Zero-order infrared leakage of a binary collector grating: a two-mode model

A flat patch of a collector mirror carries a periodic relief with two levels. Infrared light of wavelength λ = 10.6 µm falls on it at normal incidence, and the relief is meant to remove this light from the specular direction. The power that remains there is the zero-order leakage. Two modes suffice to calculate it for any area fraction of the upper level.

Premises and conventions

The upper level lies a height h above the lower one and covers a fraction f of the area, with 0 < f < 1. The wavelength λ is that in the medium above the mirror, and k = 2π/λ. Fields vary in time as exp(−iωt), and z points away from the mirror, with z = 0 on the lower level.

Both levels have the same complex reflection coefficient r, referred to their own surfaces. Equality thus covers the phase as well as the magnitude. The relief acts as a phase screen: each point reflects as a flat mirror at the local height would, and the step walls contribute nothing. Diffraction angles are taken as small, so that the squared magnitude of a Fourier coefficient of the reflected field is the relative power of that order.

The relative zero-order power P₀ is the power in the specular order divided by the power that a flat mirror with the same r would reflect.

The phase of one step

The incident wave is exp(−ikz). At the lower level the reflected wave is r exp(ikz). At the upper level write it as r q exp(ikz). The reflection condition at z = h requires

r q exp(ikh) = r exp(−ikh),

and therefore

q = exp(−iφ), φ = 2kh = 4πh/λ.

The factor 2 in φ = 2kh comes from the path down to the surface and back. The common factor r cancels from every relative power and is dropped below.

The two modes

Let one period of the relief be a cell of area A. Define two functions on it:

u_L = 1/√((1−f)A) on the lower level, and zero on the upper level;
u_U = 1/√(fA) on the upper level, and zero on the lower level.

They are normalized, and they are orthogonal because they do not overlap. In this basis reflection is the diagonal matrix

D = diag(1, q).

The normalized uniform field on the cell is 1/√A. Its components along u_L and u_U are √(1−f) and √f, so the uniform mode is

e₀ = √(1−f) u_L + √f u_U.

The second orthonormal combination is

e₁ = √f u_L − √(1−f) u_U.

The incident wave is in mode e₀. The zero order is the uniform part of the reflected field, and so its amplitude is the component along e₀. Mode e₁ is orthogonal to a constant, hence its average over the cell vanishes and it feeds nonzero orders alone.

Solution in closed form

The matrix that changes between the two bases is

U = [ √(1−f)   √f ]
    [ √f   −√(1−f) ].

It is real and symmetric, and U² = 1. In the basis (e₀, e₁) reflection is therefore S = U D U. Multiplication gives

S₀₀ = (1−f) + f q,
S₁₀ = S₀₁ = √(f(1−f)) (1−q),
S₁₁ = f + (1−f) q.

The relative zero-order power is the squared magnitude of S₀₀:

P₀ = (1−f)² + f² + 2f(1−f) cos φ
   = 1 − 2f(1−f)(1 − cos φ).

With 1 − cos φ = 2 sin²(φ/2) and φ/2 = 2πh/λ this becomes

P₀ = 1 − 4f(1−f) sin²(2πh/λ).

The power moved into the other mode is

P₁ = |S₁₀|² = f(1−f)|1−q|² = 4f(1−f) sin²(2πh/λ).

Thus P₀ + P₁ = 1. Light missing from the specular order is redirected, and none of it is absorbed by the step.

At the quarter-wave height h = λ/4 the sine equals 1, and

P₀ = 1 − 4f(1−f) = (1−2f)².

Since 4f(1−f) ≤ 1, with equality at f = 1/2, complete cancellation needs two conditions together: f = 1/2 and sin²(2πh/λ) = 1. The first makes the two contributions equal in size, and the second makes them opposite in sign.

A relative height error

Write h = (λ/4)(1+ε). Then

sin²(2πh/λ) = sin²(π/2 + πε/2) = cos²(πε/2).

Replacing cos² by 1 − sin² separates the leakage into two nonnegative terms:

P₀ = (1−2f)² + 4f(1−f) sin²(πε/2).

The first is the leakage at the quarter-wave height. The second is the addition due to the height error. It is even in ε, so a step too high by a given fraction leaks as much as one too low by the same fraction. For ε → 0 the factor sin²(πε/2) tends to (πε/2)², and the added leakage is quadratic in the error.

Numbers for equal areas

For the given wavelength the quarter-wave height is 2650 nm. A height error of +1 percent adds 26.5 nm and gives h = 2676.5 nm.

Set f = 1/2. The amplitudes of the model reduce to

S₀₀ = exp(−iφ/2) cos(φ/2),
S₁₀ = i exp(−iφ/2) sin(φ/2).

Their magnitudes are 0.0157 and 0.99988. Squaring the first gives

P₀ = sin²(πε/2) = 2.47 × 10⁻⁴.

The specular infrared power is thus lower than that of the flat mirror by a factor of 4050. At this fixed height error no other choice of f reduces the leakage further, because f(1−f) has its maximum at f = 1/2.

Numbers for unequal areas

Now take an assumed upper-area fraction f = 0.49. The two terms of the leakage are

area term: (1−2f)² = 4.00 × 10⁻⁴;
height term: 4f(1−f) sin²(πε/2) = 2.47 × 10⁻⁴.

Their sum is P₀ = 6.47 × 10⁻⁴. The area term is the larger of the two in this model case. The four combinations are:

f = 1/2, no height error: P₀ = 0
f = 1/2, height error 1 percent: P₀ = 2.47 × 10⁻⁴
f = 0.49, no height error: P₀ = 4.00 × 10⁻⁴
f = 0.49, height error 1 percent: P₀ = 6.47 × 10⁻⁴

The area error at which both terms are equal follows from f = 1/2 + δ. Then (1−2f)² = 4δ² and 4f(1−f) = 1 − 4δ². With s = sin(πε/2), equality means

4δ² = (1 − 4δ²)s²,

so that

|δ| = |s| / (2√(1+s²)).

For the given height error |δ| = 0.00785. A larger deviation of f from one half makes the area term dominate, since 4δ² grows with |δ| while (1 − 4δ²)s² falls.

Equal areas leak less than f = 0.49 at every height error shown in the plot of P₀ against ε, where f is held fixed along each curve. Both curves rise symmetrically from the quarter-wave height, but only the one for f = 1/2 starts from zero; the other starts from its area term, 4.00 × 10⁻⁴.

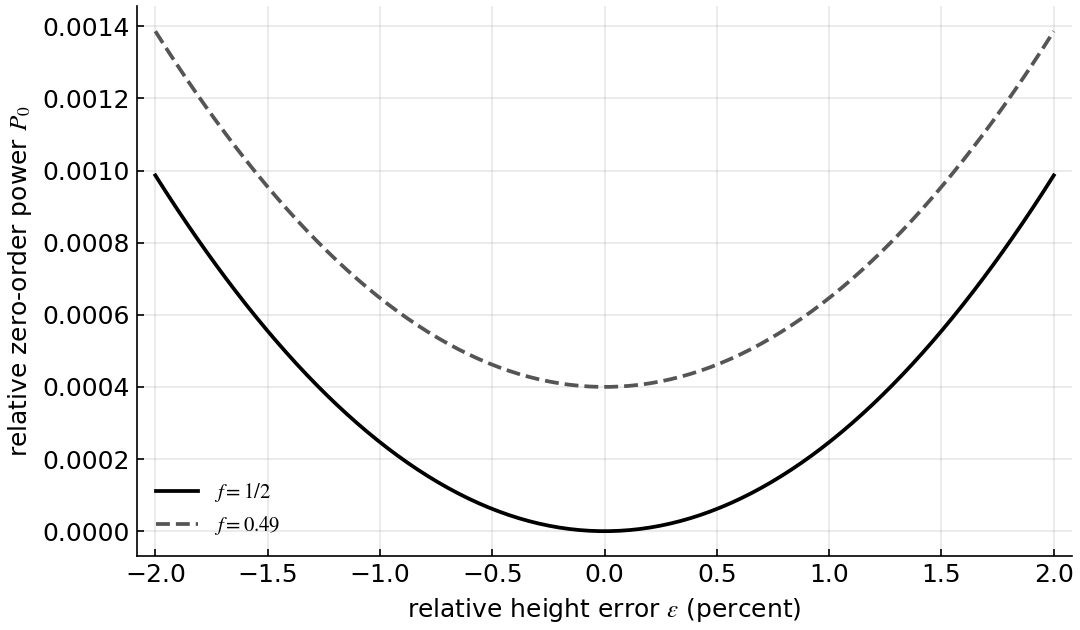

Comparison with the general statement

Let the upper level have any shape within the cell. The reflected field relative to r is a function ρ equal to q on the upper level and 1 on the lower. The zero-order Fourier coefficient is its area average:

c₀ = (1/A) ∫ ρ dA = (1−f) + f q.

This equals S₀₀. The two-mode model therefore reproduces the general zero-order result without truncation. The reason is that ρ takes two values: the reflected field lies entirely in the space spanned by u_L and u_U, however many diffraction orders it contains.

The remaining orders can be checked on a lamellar grating of period Λ, with the upper level at 0 < x < fΛ. For a nonzero integer m,

c_m = (1/Λ) ∫₀^Λ ρ(x) exp(−2πimx/Λ) dx
    = (q−1) exp(−iπmf) sin(πmf)/(πm).

By Parseval's theorem the sum of |c_m|² over all m is the average of |ρ|², which is 1. The nonzero orders together therefore carry 1 − |c₀|² = P₁. The single mode e₁ holds their combined power.

The division of P₁ among these orders depends on the pattern, as two gratings with f = 1/2 show. In the first, one upper stripe fills half the period Λ. Each of the orders m = ±1 then has relative power

(4/π²) sin²(φ/2) = 0.405

at the given height error. In the second, the upper level occupies 0 < x < Λ/4 and Λ/2 < x < 3Λ/4. This pattern repeats after Λ/2, so the contributions of its two halves to c₁ have opposite signs and cancel. The same holds for c₋₁. Both gratings have the same f and h, and hence the same P₀ and P₁, but their first orders of the period Λ differ.

Problem 1: height tolerance

The upper-area fraction is the assumed f = 0.49, and the relative zero-order power must not exceed P_max = 0.001. Find the permitted height error, with |ε| ≤ 1.

Solution. The area term lies below P_max, so a tolerance exists. On 0 ≤ |ε| ≤ 1 the function sin²(πε/2) increases with |ε|. Setting P₀ = P_max gives the limit

|ε|_max = (2/π) arcsin √{[P_max − (1−2f)²] / [4f(1−f)]}.

The result is 1.56 percent, or 41.3 nm in height on either side of λ/4. The stated error of 1 percent is within this limit.

Problem 2: unequal reflection phases

Let the upper level have the reflection coefficient r exp(iβ), with β real, while the lower level keeps r. Find P₀, and find the value of |β| ≤ π that causes the same leakage at h = λ/4 as a height error ε with |ε| ≤ 1 causes at β = 0.

Solution. The factor q becomes exp[−i(φ−β)], so φ is replaced by φ − β:

P₀ = 1 − 4f(1−f) sin²((φ−β)/2).

At h = λ/4, φ = π and the squared sine is cos²(β/2). The height error gives cos²(πε/2). In the stated ranges these are equal when |β| = π|ε|, which is 0.0314 rad for the given error. Equal reflected powers from the two levels thus do not ensure cancellation at λ/4; equal reflection phases are required too. With the phase difference present, the squared sine reaches 1 at φ = π + β, which shifts the best height to h = (λ/4)(1 + β/π).